\section*{Why does the doping profile of my uniform GaAs layer rise with depth?}

I have a Schottky diode of area $A=1\ \mathrm{mm^2}$ on lightly doped n-type GaAs at $300\ \mathrm{K}$. The layer contains shallow donors of density $N_d$ and the deep donor EL2 of density $N_t$. Both densities are uniform, and I know neither of them.

I step the reverse bias $V_R$ and wait after each step until the occupancy of EL2 has settled. Then I measure the capacitance $C$ with a small probe signal that is too fast for EL2 to follow. From the data I form a depth and an apparent density,
\begin{equation}
W=\frac{\varepsilon A}{C},\qquad
N_{\mathrm{app}}=\frac{2}{q\varepsilon A^2}\left[\frac{d(1/C^2)}{dV_R}\right]^{-1},
\label{eq:def}
\end{equation}
where $q>0$ is the elementary charge and $V_R$ is positive in reverse. Two points of the profile are

\begin{center}
\begin{tabular}{ccc}
point & $C$ (pF) & $N_{\mathrm{app}}$ ($\mathrm{cm^{-3}}$)\\
\hline
1 & $76$ & $1.15 \times 10^{15}$\\
2 & $38$ & $1.27 \times 10^{15}$
\end{tabular}
\end{center}

The static dielectric constant is $12.87$ (300 K, compiled value listed by Rakita 2019). I represent EL2 by a model level: a single donor, neutral when filled and singly positive when empty, whose energy in the neutral bulk lies an assumed $\Delta=0.65\ \mathrm{eV}$ below the Fermi level.

\begin{enumerate}
\item Why does $N_{\mathrm{app}}$ rise with depth although the layer is uniform?
\item What are $N_d$ and $N_t$?
\item What change of reverse bias separates the two points, and what should I find at $C=50\ \mathrm{pF}$?
\item How much do the densities move if $\Delta$ is off by $0.05\ \mathrm{eV}$?
\end{enumerate}

\section*{Answer}

The slow bias empties deep donors, while the probe sees the outer edge of the depletion layer. The two operations therefore weigh the deep donors differently, and the weight changes with depth.

\subsection*{Premises}

Let $x=0$ be the metal contact and $x=W$ the edge of the depletion layer. I use the depletion approximation: no mobile charge for $x<W$, and neutral material for $x>W$. All shallow donors are ionised, and there are no acceptors. EL2 exchanges electrons with the conduction band alone, and the electron quasi-Fermi level is flat from the bulk to the point where it crosses the trap level. The occupancy is a step: deep donors are filled on the bulk side of that crossing and empty on the metal side.

\subsection*{Step 1: the distance $\lambda$}

Let $U(x)$ be the upward shift of the conduction-band edge from its bulk value. The trap level shifts by the same amount, so it meets the quasi-Fermi level where $U=\Delta$. Call the distance from this point to the depletion edge $\lambda$.

Between $W-\lambda$ and $W$ the deep donors are filled and neutral, so the charge density is $qN_d$. Poisson's equation for the electron energy is
\begin{equation}
\frac{d^2U}{dx^2}=\frac{q^2N_d}{\varepsilon},\qquad U(W)=U'(W)=0 .
\end{equation}
Two integrations give $U=q^2N_d(W-x)^2/(2\varepsilon)$. Setting $U(W-\lambda)=\Delta$ yields
\begin{equation}
\lambda=\sqrt{\frac{2\varepsilon\Delta}{q^2N_d}} .
\label{eq:lambda}
\end{equation}
The bias does not appear here. When $W$ grows, the crossing follows the edge at a fixed distance.

\subsection*{Step 2: the voltage}

For $W>\lambda$ the density of positive charges is $N_d+N_t$ from $0$ to $W-\lambda$, and $N_d$ from there to $W$. Call this density $N_+(x)$. Integration by parts, with $U(W)=U'(W)=0$, gives
\begin{equation}
U(0)=\int_0^W x\,\frac{d^2U}{dx^2}\,dx=\frac{q^2}{\varepsilon}\int_0^W x\,N_+(x)\,dx .
\end{equation}
The band bending at the contact is $U(0)=q(V_R+V_{bi})$, where $V_{bi}$ is its value in volts at zero bias, taken as constant. Hence
\begin{equation}
V_R+V_{bi}=\frac{q}{2\varepsilon}\left[N_dW^2+N_t(W-\lambda)^2\right].
\label{eq:V}
\end{equation}

\subsection*{Step 3: what the probe measures}

During the probe cycle the occupancy of EL2 is frozen, so the boundary between empty and filled deep donors stays where the slow bias put it. A shift $\delta W$ of the outer edge uncovers the charge $\delta Q=qN_dA\,\delta W$. By the moment integral of step 2, it changes the voltage by $\delta V=qN_dW\,\delta W/\varepsilon$. Therefore
\begin{equation}
C=\frac{\delta Q}{\delta V}=\frac{\varepsilon A}{W}.
\end{equation}
The depth defined in \eqref{eq:def} is thus the true edge of the depletion layer, with or without deep donors.

\subsection*{Step 4: what the slow bias does}

Between two bias settings the deep donors do respond, and both boundaries move by $dW$. Differentiating \eqref{eq:V} at fixed $\lambda$ gives
\begin{equation}
\frac{dV_R}{dW}=\frac{q}{\varepsilon}\left[N_dW+N_t(W-\lambda)\right].
\label{eq:dV}
\end{equation}
With $1/C^2=W^2/(\varepsilon A)^2$, the definition of the apparent density becomes
\begin{equation}
N_{\mathrm{app}}=\frac{2}{q\varepsilon A^2}\,\frac{\varepsilon^2A^2}{2W}\,\frac{dV_R}{dW},
\end{equation}
and inserting \eqref{eq:dV} leads to
\begin{equation}
\boxed{N_{\mathrm{app}}=N_d+N_t\left(1-\frac{\lambda}{W}\right),\qquad W>\lambda .}
\label{eq:result}
\end{equation}

This answers question 1. A newly emptied deep donor sits at $W-\lambda$, and a newly uncovered shallow donor sits at $W$. Their contributions to the voltage are proportional to these distances from the metal, so a deep donor counts with the weight $(W-\lambda)/W$. This weight grows with $W$. The apparent density starts at $N_d$ for $W=\lambda$ and tends to $N_d+N_t$ for $W\gg\lambda$, although neither density varies in space.

\subsection*{Step 5: depths, intercept and slope}

The permittivity is $\varepsilon=12.87\,\varepsilon_0=114\ \mathrm{pF/m}$. The two depths are
\begin{align}
W_1&=\frac{(114\ \mathrm{pF/m})(1\ \mathrm{mm^2})}{76\ \mathrm{pF}}=1.50\ \mathrm{\mu m},\\
W_2&=\frac{(114\ \mathrm{pF/m})(1\ \mathrm{mm^2})}{38\ \mathrm{pF}}=3.00\ \mathrm{\mu m}.
\end{align}
Written as a function of $1/W$, the result \eqref{eq:result} is a straight line:
\begin{equation}
N_{\mathrm{app}}=S-\frac{B}{W},\qquad S=N_d+N_t,\qquad B=N_t\lambda .
\end{equation}
Two points fix it:
\begin{align}
B&=\frac{N_{\mathrm{app},2}-N_{\mathrm{app},1}}{1/W_1-1/W_2}
=\frac{1.20 \times 10^{14}\ \mathrm{cm^{-3}}}{0.333\ \mathrm{\mu m^{-1}}}
=3.60 \times 10^{10}\ \mathrm{cm^{-2}},\\
S&=N_{\mathrm{app},1}+\frac{B}{W_1}=1.39 \times 10^{15}\ \mathrm{cm^{-3}} .
\end{align}

\subsection*{Step 6: separating the two densities}

The line gives $N_t\lambda$, and $\lambda$ itself contains the unknown $N_d$ through \eqref{eq:lambda}. To solve both relations together, define
\begin{equation}
y=\sqrt{\frac{N_d}{S}},\qquad
\lambda_S=\sqrt{\frac{2\varepsilon\Delta}{q^2S}},\qquad
\beta=\frac{B}{S\lambda_S}.
\end{equation}
Then $\lambda=\lambda_S/y$ and $N_t=B/\lambda=\beta yS$. The condition $N_d+N_t=S$ becomes
\begin{equation}
y^2+\beta y-1=0,\qquad y=\sqrt{1+\frac{\beta^2}{4}}-\frac{\beta}{2}.
\label{eq:y}
\end{equation}
The product of the two roots is $-1$, so there is one positive root, and it is the one written.

Here $\lambda_S=0.816\ \mathrm{\mu m}$, $\beta=0.317$ and $y=0.854$. For question 2 this gives
\begin{align}
N_d&=y^2S=1.01 \times 10^{15}\ \mathrm{cm^{-3}},\\
N_t&=\beta yS=3.77 \times 10^{14}\ \mathrm{cm^{-3}},\\
\lambda&=\lambda_S/y=0.955\ \mathrm{\mu m}.
\end{align}
Since $\lambda<W_1<W_2$, both points satisfy the condition of \eqref{eq:result}. Reading the apparent density at point 2 as the shallow-donor density would overstate $N_d$ by $25\,\%$. Reading it as the total density would understate $S$ by $8.6\,\%$.

The depth $W$ is varied in the figure, which shows $N_{\mathrm{app}}$ from \eqref{eq:result} with $N_d=1.01 \times 10^{15}\ \mathrm{cm^{-3}}$, $N_t=3.77 \times 10^{14}\ \mathrm{cm^{-3}}$ and $\lambda=0.955\ \mathrm{\mu m}$ held fixed. The curve leaves the level $N_d$ near $W=\lambda$ and climbs ever more slowly towards $N_d+N_t$. Your two points, which fix the curve, lie between these levels, so neither reading is one of the true densities.

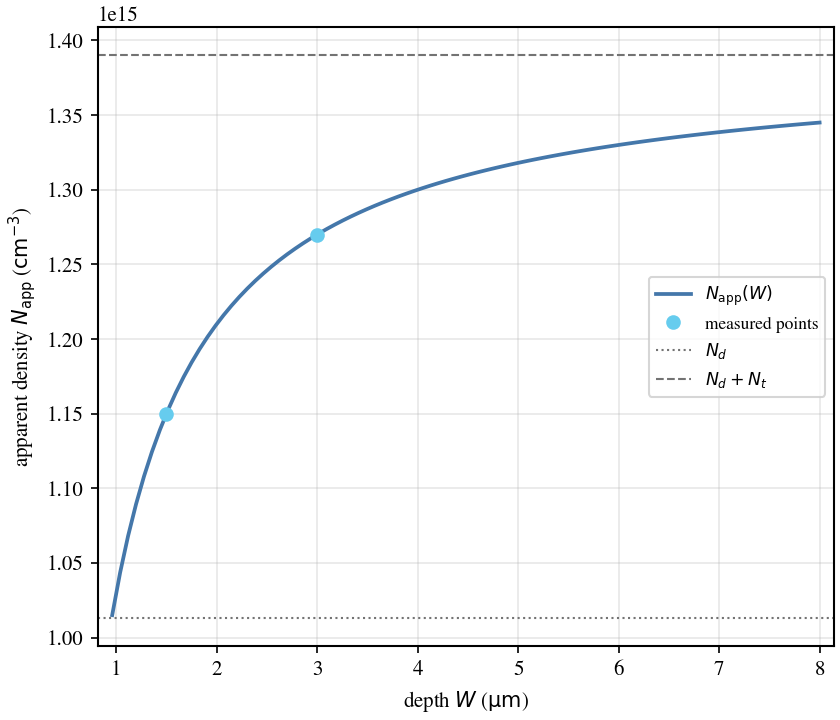

\subsection*{Step 7: bias interval and a third point}

Equations \eqref{eq:dV} and \eqref{eq:result} combine to $dV_R/dW=qWN_{\mathrm{app}}/\varepsilon$. Integrating the straight-line form from $W_1$ to $W_2$ gives
\begin{equation}
V_{R,2}-V_{R,1}=\frac{q}{\varepsilon}\left[\frac{S}{2}\left(W_2^2-W_1^2\right)-B\,(W_2-W_1)\right]=5.83\ \mathrm{V}.
\end{equation}
The built-in voltage has cancelled, and $\Delta$ does not enter.

At $C=50\ \mathrm{pF}$ the depth is $W_3=2.28\ \mathrm{\mu m}$, and the line predicts
\begin{equation}
N_{\mathrm{app},3}=S-\frac{B}{W_3}=1.23 \times 10^{15}\ \mathrm{cm^{-3}} .
\end{equation}
This completes question 3. Two points determine $S$ and $B$ whatever the cause of the rise, so their agreement with the line does not test the model. The bias interval and the third point do: if the readings are free of error, a deviation from either prediction contradicts at least one premise.

\subsection*{Step 8: the role of the assumed trap energy}

The sum $S$ and the product $B$ come from the profile without $\Delta$. The split of $S$ into $N_d$ and $N_t$ depends on $\Delta$ through $\beta\propto\Delta^{-1/2}$. From \eqref{eq:y},
\begin{equation}
\frac{dy}{d\beta}=-\frac{y}{2\sqrt{1+\beta^2/4}}<0 ,
\end{equation}
so a larger $\Delta$ means a smaller $\beta$, a larger $N_d$ and a smaller $N_t$. Repeating step 6 with $\Delta$ shifted by $0.05\ \mathrm{eV}$ either way answers question 4:

\begin{center}
\begin{tabular}{ccc}
$\Delta$ (eV) & $N_d$ ($\mathrm{cm^{-3}}$) & $N_t$ ($\mathrm{cm^{-3}}$)\\
\hline
$0.60$ & $1.00 \times 10^{15}$ & $3.90 \times 10^{14}$\\
$0.65$ & $1.01 \times 10^{15}$ & $3.77 \times 10^{14}$\\
$0.70$ & $1.02 \times 10^{15}$ & $3.65 \times 10^{14}$
\end{tabular}
\end{center}

The two densities move by equal and opposite amounts, because their sum is fixed by the profile. As $N_t$ is the smaller of the two, its relative change is the larger one. The values in each row belong to the model level with the stated $\Delta$. 